Quantum beats in V and Λ level schemes

A quantum beat is an oscillation of the emitted intensity at the difference frequency of two transitions. In a V scheme, two upper levels decay to one common lower level. In a Λ scheme, one upper level decays to two orthogonal lower levels. We derive one formula for the photon count rate of a single emitter, apply it to both schemes, and evaluate it for the fine structure of a model semiconductor quantum dot.

1. Premises and conventions

The emitter sits at the origin in a uniform, isotropic, lossless, nonmagnetic medium of constant refractive index n. Units are SI. The upper states |j⟩ have energies ħω_j, the lower states |f⟩ have energies ħν_f, and all these states are orthonormal. The transition dipole d_fj = ⟨f|d|j⟩ is a complex vector. A star denotes complex conjugation, and the dot product contains no conjugation of its own. There are four premises.

P1. The emitter couples to light through its electric dipole, in the rotating-wave approximation: it goes down by creating one photon and up by absorbing one.

P2. The emitter is alone, its lower levels are stable, and it has no dephasing or nonradiative decay. At t = 0, just after the excitation, the field is in its vacuum state, written "vac".

P3. The level splittings and decay rates are small compared with the mean optical angular frequency ω₀. We use the Weisskopf–Wigner approximation: the coupling is evaluated at ω₀, and frequency integrals run over the whole real axis. Radiative level shifts are included in the energies.

P4. The detector is in the far field and accepts one direction and one polarization. It responds equally to both transition frequencies and makes no measurement on the emitter.

2. Coupling to the light

A channel s is a direction of travel u together with a unit polarization vector e perpendicular to u. The symbol Σ_s stands for a sum over two orthogonal polarizations and an integral over solid angle.

In a box of volume L³, the squared field amplitude belonging to one photon is ħω₀/(2ε₀n²L³). The number of modes per unit angular frequency and solid angle, for one polarization, is L³n³ω₀²/(8π³c³). In their product the box volume cancels. Dividing the product by ħ² gives K/(2π), where

K = nω₀³/(8π²ε₀ħc³).   (1)

Normalize the photon states to delta functions in frequency and direction. With a suitable choice of their phase, the matrix element for emission is

⟨f; s, ω|H|j; vac⟩ = iħκ_fj/√(2π),   κ_fj = √K e*·d_fj.   (2)

The coupling κ_fj depends on the channel through e.

3. Decay of the upper levels

By P1 and P2, either the emitter is excited and there is no photon, or it is in a lower state and there is one photon:

|ψ(t)⟩ = Σ_j C_j(t)|j; vac⟩ + Σ_f Σ_s ∫dω β_fs(ω,t)|f; s, ω⟩.

Inserting this state and (2) into the Schrödinger equation gives

dC_j/dt = −iω_j C_j − Σ_f Σ_s κ_fj* ∫dω β_fs/√(2π),   (3)

dβ_fs/dt = −i(ν_f + ω)β_fs + S_fs(t)/√(2π),   (4)

where S_fs(t) = Σ_j κ_fj C_j(t) is the source of the photon wave. Equation (4) is linear and of first order, and β_fs starts at zero. Its solution is

β_fs(ω,t) = (1/√(2π)) ∫₀ᵗ dt′ exp[−i(ν_f + ω)(t − t′)] S_fs(t′).   (5)

Now integrate (5) over ω. By P3, the integral of exp[−iω(t − t′)] is 2πδ(t − t′). This delta function is even and sits at the end of the time interval, so it counts with half weight. Hence ∫dω β_fs/√(2π) = S_fs(t)/2, and (3) becomes

dC_j/dt = −iω_j C_j − ½ Σ_k Γ_jk C_k,   (6)

with Γ_jk = Σ_f Σ_s κ_fj* κ_fk and k running over the upper states.

The two polarizations and u form an orthonormal basis. For any two dipoles d and d′, the polarization sum of (e·d*)(e*·d′) is therefore d*·d′ − (u·d*)(u·d′). Over the sphere, the first term integrates to 4π d*·d′ and the second to (4π/3) d*·d′. Their difference gives

Γ_jk = (8πK/3) Σ_f d_fj*·d_fk = [nω₀³/(3πε₀ħc³)] Σ_f d_fj*·d_fk.   (7)

The diagonal elements are the decay rates. The off-diagonal elements couple the upper levels through the light they emit.

4. The count rate

Light reaches a detector at distance r after the flight time τ = nr/c. Let â_s(ω) remove a photon of frequency ω from channel s. The operator that removes a photon at the detector is then

D = (1/√(2π)) ∫dω exp(iωτ) â_s(ω).

By Glauber's photodetection law, an ideal detector obeying P4 counts at a rate equal to the squared norm of D|ψ⟩. This rate, I, is a probability per unit time and solid angle.

Apply D to the state at the detection time t_d and insert (5). The frequency integral now gives 2πδ(t_d − τ − t′), which picks out the source at the emission time t = t_d − τ. For t > 0,

D|ψ⟩ = Σ_f exp(−iν_f t_d) A_f(t)|f; vac⟩,   A_f(t) = exp(iν_f t) S_fs(t).   (8)

Here A_f is the photon wave that accompanies the lower state f, and the factor before it is that state's own phase.

In the squared norm of (8), a product of terms with different lower states f and f′ carries the overlap ⟨f|f′⟩, which is zero. What remains is

I(t) = Σ_f |Σ_j κ_fj C_j(t)|².   (9)

Thus amplitudes that end in the same final state are added before squaring, while different final states are squared separately and then added.

Summing (9) over all channels and using (6) gives

Σ_s I = Σ_j Σ_k C_j* Γ_jk C_k = −(d/dt) Σ_j |C_j|².   (10)

The total photon flux equals the loss of upper-level population, which confirms the normalization of D.

5. The V scheme

Take two upper states, 1 and 2, and one lower state g. Define ω₁₂ = ω₁ − ω₂ > 0. Assume that the two dipoles are orthogonal and equally long:

d_g1*·d_g2 = 0,   |d_g1| = |d_g2|.   (11)

By (7), the first condition makes Γ₁₂ vanish, and the second makes Γ₁₁ = Γ₂₂ = Γ. The two equations (6) then separate, with solutions

C_j(t) = C_j(0) exp(−iω_j t − Γt/2).

To set the initial amplitudes, let a weak laser pulse act on g. Its field is ℰ(t) e_L exp(−iω_L t) plus the complex conjugate, with polarization e_L and a duration much shorter than 1/Γ and 1/ω₁₂. First-order perturbation theory in the interaction −d·E gives

C_j(0) = (i/ħ)(d_gj*·e_L) ∫dt ℰ(t) exp[i(ω_j − ω_L)t].

For a real, even envelope ℰ and a laser frequency ω_L midway between the two transitions, the integrals for j = 1 and j = 2 are equal; here we set ν_g = 0. Then C_j(0) is proportional to d_gj*·e_L, and the two amplitudes have a fixed relative phase. The part of the state left in |g; vac⟩ neither evolves under P1 nor gives counts. We drop it and normalize to |C₁(0)|² + |C₂(0)|² = 1, so that rates are per excitation.

Define the detected amplitudes a = κ_g1 C₁(0) and b = κ_g2 C₂(0). With one final state, (9) is a single square:

I_V(t) = exp(−Γt) |a exp(−iω₁t) + b exp(−iω₂t)|².

Expanding it gives |a|² + |b|² and the cross term 2 Re[a*b exp(iω₁₂t)]. With φ = arg b − arg a,

I_V(t) = exp(−Γt) [|a|² + |b|² + 2|ab| cos(ω₁₂t + φ)].   (12)

This is the quantum beat. It holds for t > 0 under P1 to P4 and (11). Its period is T = 2π/ω₁₂, and its modulation depth, the ratio of the oscillation amplitude to the mean, is

M = 2|ab|/(|a|² + |b|²).

Because (|a| − |b|)² ≥ 0, the depth cannot exceed 1, and it reaches 1 when |a| = |b|.

Three consequences follow. First, both levels must be excited and both must couple to the detected channel, since M vanishes if a or b does. Second, the excitation must be coherent: if φ is uniformly random from pulse to pulse, the cosine averages to zero. Third, by (10) and (11) the emission summed over all channels is Γ exp(−Γt), with no oscillation. The beat moves light between channels, so observing it requires a selection of direction or polarization.

6. The Λ scheme

Now take one upper state, 1, and two orthogonal lower states, g and g′. Equation (6) is a single equation, and by (7) its rate Γ is the sum of the rates of the two branches. With C₁(0) = 1,

C₁(t) = exp(−iω₁t − Γt/2).

The two photon waves in (8) are

A_f(t) = κ_f1 exp(−iw_f t − Γt/2),   w_f = ω₁ − ν_f.

They have different carrier frequencies w_f, but they accompany orthogonal states of the emitter. Their cross term in the count rate is multiplied by ⟨g|g′⟩ = 0, and (9) gives

I_Λ(t) = (|κ_g1|² + |κ_g′1|²) exp(−Γt).   (13)

There is no beat. No condition on the dipoles was used, so under P1 to P4 this holds for every direction and polarization, even with parallel dipoles. The final state of the emitter records which transition took place. In the V scheme both transitions end in g and leave no such record.

Both frequencies are nevertheless present in the light. Insert the source into (5), let t → ∞ and add the probabilities of the two final states:

Σ_f |β_fs|² = (1/(2π)) Σ_f |κ_f1|²/[(ω − w_f)² + Γ²/4].

The spectrum consists of two Lorentzian lines, each of full width Γ at half maximum. A doublet in the spectrum therefore does not imply a beat in time.

7. Finite timing resolution

Let the recorded arrival times have a Gaussian error of standard deviation σ. The recorded signal is then (12) convolved with that Gaussian. Take t ≫ σ and Γσ ≪ 1, and extend the convolution integral over all times.

Each term of (12) is a constant times exp(−zt), or the real part of one, with z = Γ or z = Γ − iω₁₂. Completing the square shows that the convolution multiplies exp(−zt) by exp(z²σ²/2). For the beat term, z² = Γ² − ω₁₂² − 2iΓω₁₂. The factor exp(Γ²σ²/2) is common to all terms and leaves the depth unchanged. The imaginary part changes φ to φ − Γω₁₂σ², and the recorded depth is

M_rec = M exp(−ω₁₂²σ²/2).   (14)

8. Numerical illustration: fine-structure beats of a model quantum dot

Let the V scheme be a semiconductor quantum dot. The lower state is the empty dot, and the upper states are two fine-structure levels of an exciton, a bound electron–hole pair. All parameters are assumed, and the results belong to this model:

Mean photon energy ħω₀: 1.3 eV
Fine-structure splitting ħω₁₂: 0.02 meV
Refractive index n: 3.5
Dipole magnitude d: the elementary charge times 0.6 nm
Timing error σ: 30 ps

Assume dipoles of magnitude d along x for level 1 and along y for level 2, which satisfies (11). Equation (7) gives Γ = 1.05 ns⁻¹, a lifetime of 952 ps. The beat period is T = 207 ps, so one lifetime contains 4.6 periods. The ratios ω₁₂/ω₀ = 1.5 × 10⁻⁵ and Γ/ω₀ = 5.3 × 10⁻⁷ are small, as P3 requires.

Excite with light polarized linearly midway between x and y, so that C₁(0) = C₂(0) = 1/√2 up to a common phase. Detect along z through a linear polarizer at angle θ from x. Then

a = d √(K/2) cos θ,   b = d √(K/2) sin θ.

Equation (7) gives Kd² = 3Γ/(8π), and (12) becomes

I_V(t) = I₀ exp(−Γt) [1 + sin 2θ cos ω₁₂t],

with I₀ = 3Γ/(16π) = 6.27 × 10⁷ per second per steradian.

For the Λ scheme, assume a second model dot with one upper level and two lower spin states split by the same energy. Give it dipoles of magnitude d/√2 along x and along y, so that (7) yields the same Γ. Equation (13) becomes

I_Λ(t) = (Kd²/2)(cos²θ + sin²θ) exp(−Γt) = I₀ exp(−Γt).

The rates in units of I₀, before any timing error, are:

Time     t (ps)    I_V (θ = π/4)    I_V (θ = −π/4)    I_Λ (any θ)
0        0         2             0              1
T/4      51.7      0.947         0.947          0.947
T/2      103.4     0         1.794          0.897
3T/4     155.1     0.850         0.850          0.850
T        206.8     1.609         0          0.805

The two V signals oscillate in antiphase with M = 1, and their average equals the Λ signal. With the assumed timing error, Γσ = 0.032, and (14) gives a recorded depth of 0.66. The Λ dot emits two lines separated by 29 linewidths, yet its count rate decays as a single exponential at every polarizer angle.

Compared with the smooth decay of the Λ dot, the V dot's count rates at θ = π/4 and θ = −π/4 swing between zero and twice the Λ rate, one vanishing whenever the other touches that upper limit. The plot shows all three rates in units of I₀, before any timing error, for the same splitting of 0.02 meV and the same lifetime of 952 ps. The beat moves light from one polarization to the other and back every 207 ps, while the mean of the two V curves follows the Λ curve.

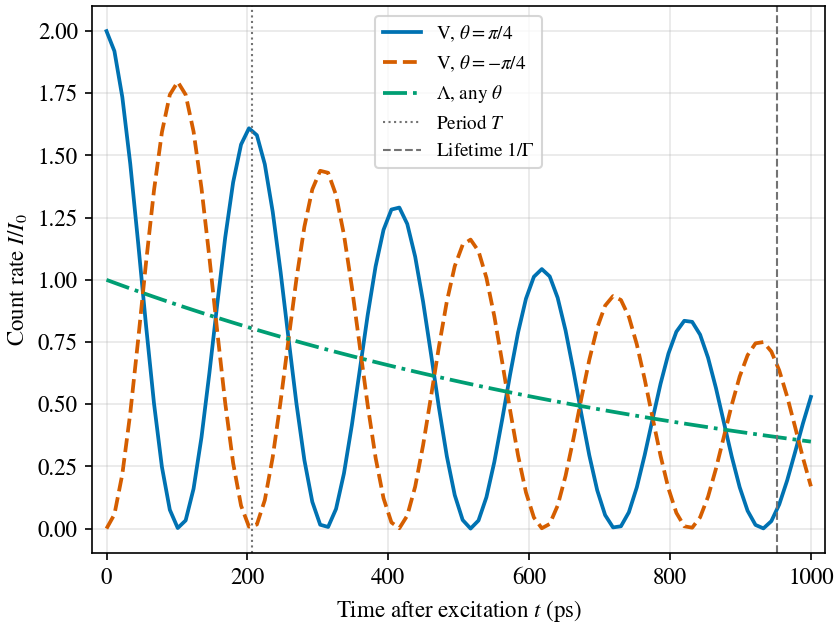

